Transconductance at the terminals of a lateral power MOSFET: why does the drain extension enter?

QUESTION

I describe an n-channel lateral power MOSFET as an intrinsic transistor with a resistance Rs in its source lead. The long, lightly doped drain extension is a resistance Rd in its drain lead. For the source resistance alone I know the argument that gives gm/(1 + gm Rs). But Rd is not in the gate-source loop, so I expected it to drop out, and my numerical model says that it doesn't.

What is the transconductance at the terminals with both resistances present? I'd like to see it derived in two independent ways, with the assumptions of each. And which resistance do I insert if the voltage across the extension isn't proportional to the current?

ANSWER

With gm and gds taken at the internal bias that the transistor actually has,

  Gm = gm / [1 + gm Rs + gds (Rs + Rd)].

Rd enters because Gm is defined at fixed terminal drain voltage. More current means a larger drop across the extension, hence less voltage across the channel, and gds turns that loss into a loss of current. If the extension is nonlinear, Rd is the slope dU/dI of its voltage-current curve.

Conventions

I is the current that enters the drain terminal and leaves the source terminal. The gate carries no current. VGS and VDS are terminal voltages. The internal gate-source and drain-source voltages are v and u. The extension drops a voltage U(I), with U = Rd I in the ohmic case. Then

  v = VGS − Rs I
  u = VDS − Rs I − U(I).

The intrinsic transistor obeys I = f(v, u). That f has no further argument is a premise; it excludes, among other things, a varying body-source voltage that affects the current. The derivatives are

  gm = ∂f/∂v at fixed u,  gds = ∂f/∂u at fixed v,  Rd = dU/dI,

and the quantity sought is Gm = ∂I/∂VGS at fixed VDS. Everything is quasi-static: capacitive currents are left out.

Derivation 1: differentiate the bias equation

Insert the internal voltages into the intrinsic law. The current is then fixed implicitly by

  H(I, VGS, VDS) = I − f(VGS − Rs I, VDS − Rs I − U(I)) = 0.

First differentiate H with respect to I at fixed terminal voltages. The first argument of f changes at the rate −Rs, the second at the rate −(Rs + Rd). By the chain rule,

  ∂H/∂I = 1 − gm (−Rs) − gds (−Rs − Rd)
     = 1 + gm Rs + gds (Rs + Rd).

Call this D. Next differentiate H with respect to VGS at fixed I and VDS. Only the first argument of f changes, at the rate 1, so

  ∂H/∂VGS = −gm.

If f and U are continuously differentiable and D ≠ 0, the implicit function theorem says that near the bias point I is a differentiable function of the terminal voltages, with

  Gm = −(∂H/∂VGS)/(∂H/∂I) = gm/D.

This is the stated result. When gm, gds, Rs and Rd are all non-negative, D ≥ 1, so the theorem applies and Gm ≤ gm.

Derivation 2: open-circuit voltage and output resistance

Now treat the device as a linear circuit for small changes. Let i be the change of current, vg and vd the changes of the terminal gate and drain voltages, and a and b the changes of the internal gate-source and drain-source voltages. The intrinsic transistor is

  i = gm a + gds b,

with Rs in the source lead and Rd in the drain lead. Take gds ≠ 0 for the moment. Seen from the drain terminal, with the gate driven by vg, the circuit has a Thévenin equivalent. Two thought experiments determine it.

Experiment A: drain terminal open. No signal current flows, so neither resistance drops any signal voltage. Hence a = vg and b = vd, and 0 = gm vg + gds vd gives

  vd(open) = −(gm/gds) vg.

The series resistances have no influence on this voltage.

Experiment B: gate signal zero, current i forced into the drain terminal. The internal source rises by Rs i, so a = −Rs i. The intrinsic transistor then requires

  i = −gm Rs i + gds b,  so  b = i (1 + gm Rs)/gds.

Adding the drops in the two leads gives vd = b + (Rs + Rd) i, and the output resistance is

  Rout = vd/i = Rs + Rd + (1 + gm Rs)/gds.

Combine them. By superposition, vd = vd(open) + Rout i. Transconductance is measured with the terminal drain voltage held constant, so vd = 0 and

  i = (gm/gds) vg / Rout.

Multiply numerator and denominator by gds:

  Gm = i/vg = gm / [gds (Rs + Rd) + 1 + gm Rs].

That is the same expression, with the drain resistance now appearing as part of an output resistance.

The case gds = 0 has no finite open-circuit voltage, so do it directly. Then i = gm a and a = vg − Rs i, which gives Gm = gm/(1 + gm Rs). The general formula reduces to this at gds = 0, and Rd drops out. Your expectation is therefore right for a channel with zero output conductance.

A model with a nonlinear extension

Let the extension have length L and a fixed mobile charge Q per unit length. Let the carrier speed in a uniform field E be μE/(1 + μE/vs), with low-field mobility μ and limiting speed vs. Then

  I = Q μE/(1 + μE/vs).

Solving for E and multiplying by L gives

  U = R0 I/(1 − I/Isat),  R0 = L/(Qμ),  Isat = Q vs,

and differentiation gives

  Rd = dU/dI = R0/(1 − I/Isat)².

For 0 < I < Isat this slope is larger than the ratio U/I = R0/(1 − I/Isat).

For the channel take the square-law model with threshold VT and gain factor K:

  u < v − VT:  I = K [(v − VT) u − u²/2],  gm = K u,  gds = K (v − VT − u)
  u ≥ v − VT:  I = (K/2)(v − VT)²,  gm = K (v − VT),  gds = 0.

The assumed parameters are K = 50 mA/V², VT = 1.5 V, Rs = 1 Ω, R0 = 40 Ω and Isat = 200 mA. The gate is at VGS = 4 V. The numbers below belong to this model.

Low drain voltage, VDS = 5 V. Solving the bias equation gives:

  I = 69.6 mA
  u = 0.663 V, v − VT = 2.43 V
  gm = 33.1 mA/V, gds = 88.4 mA/V
  Rd = 94.1 Ω
  Gm = 3.514 mA/V

As a check that doesn't use the formula, I solved the bias equation again with VGS shifted up and down by 1 mV. The slope of the current is 3.514 mA/V.

Three shortcuts give different answers at this bias:

  Omitting the gds term: 32.1 mA/V.
  Using U/I in place of dU/dI: 5.07 mA/V.
  Evaluating gm and gds as if v = VGS and u = VDS: 111 mA/V.

The last one fails because the terminal voltages would place the channel in the branch with gds = 0, while the internal voltages place it in the other branch.

High drain voltage, VDS = 28 V. Now u = 9.49 V exceeds v − VT = 2.36 V, so gds = 0. The current is 139 mA and gm is 118 mA/V. The extension has a slope resistance of 435 Ω, larger than before, yet it has no effect on Gm, which is 105.6 mA/V. The shifted-gate calculation gives 105.6 mA/V.

The plot below shows Gm and two of the shortcuts against the internal voltage u, which grows as VDS is raised, with VGS held at 4 V and the model parameters unchanged. Over most of the range, omitting the gds term greatly overestimates Gm, while using U/I overestimates it less. At the right end u approaches v − VT, gds goes to zero and the three curves meet.

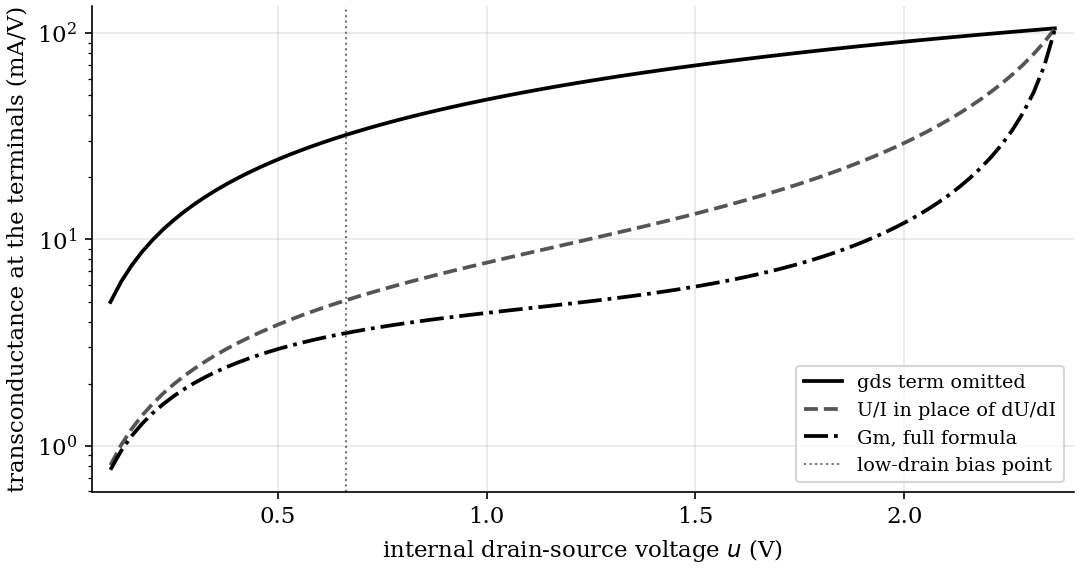

What each route assumes

Both routes share these premises:

  • The intrinsic current depends on v and u alone. Temperature and trapped charge, for example, stay fixed while VGS is varied.
  • The same current flows through the source lead, the channel and the extension. There is no gate current, no substrate current and no capacitive current.
  • The source lead is ohmic, and the extension voltage depends on I alone. In particular, the gate does not modulate the extension.
  • VDS is held constant at the terminals.

Derivation 1 starts from the full nonlinear bias equation. It needs f and U to be continuously differentiable near the bias point, and it needs D ≠ 0. It then proves that the terminal current has a derivative. It does not need gds ≠ 0.

Derivation 2 starts from the linearised circuit. It takes for granted that small terminal changes produce small, proportional changes of current, which Derivation 1 proves. It uses superposition, needs gds ≠ 0 for the Thévenin form, and treats gds = 0 separately. It also needs a nonzero Rout, or 1 + gm Rs ≠ 0 in the separate case. Both amount to D ≠ 0.

The first shared premise can also fail through the body connection. If the body is tied to the internal source, the body-source voltage is zero and, with the other premises, the formula stands. If it is tied to the source terminal instead, the body-source voltage is −Rs I. With gmb = ∂I/∂(body-source voltage) at fixed v and u, the small-signal equation at vd = 0 becomes

  i = gm (vg − Rs i) − gds (Rs + Rd) i − gmb Rs i,

and therefore

  Gm = gm / [1 + (gm + gmb) Rs + gds (Rs + Rd)].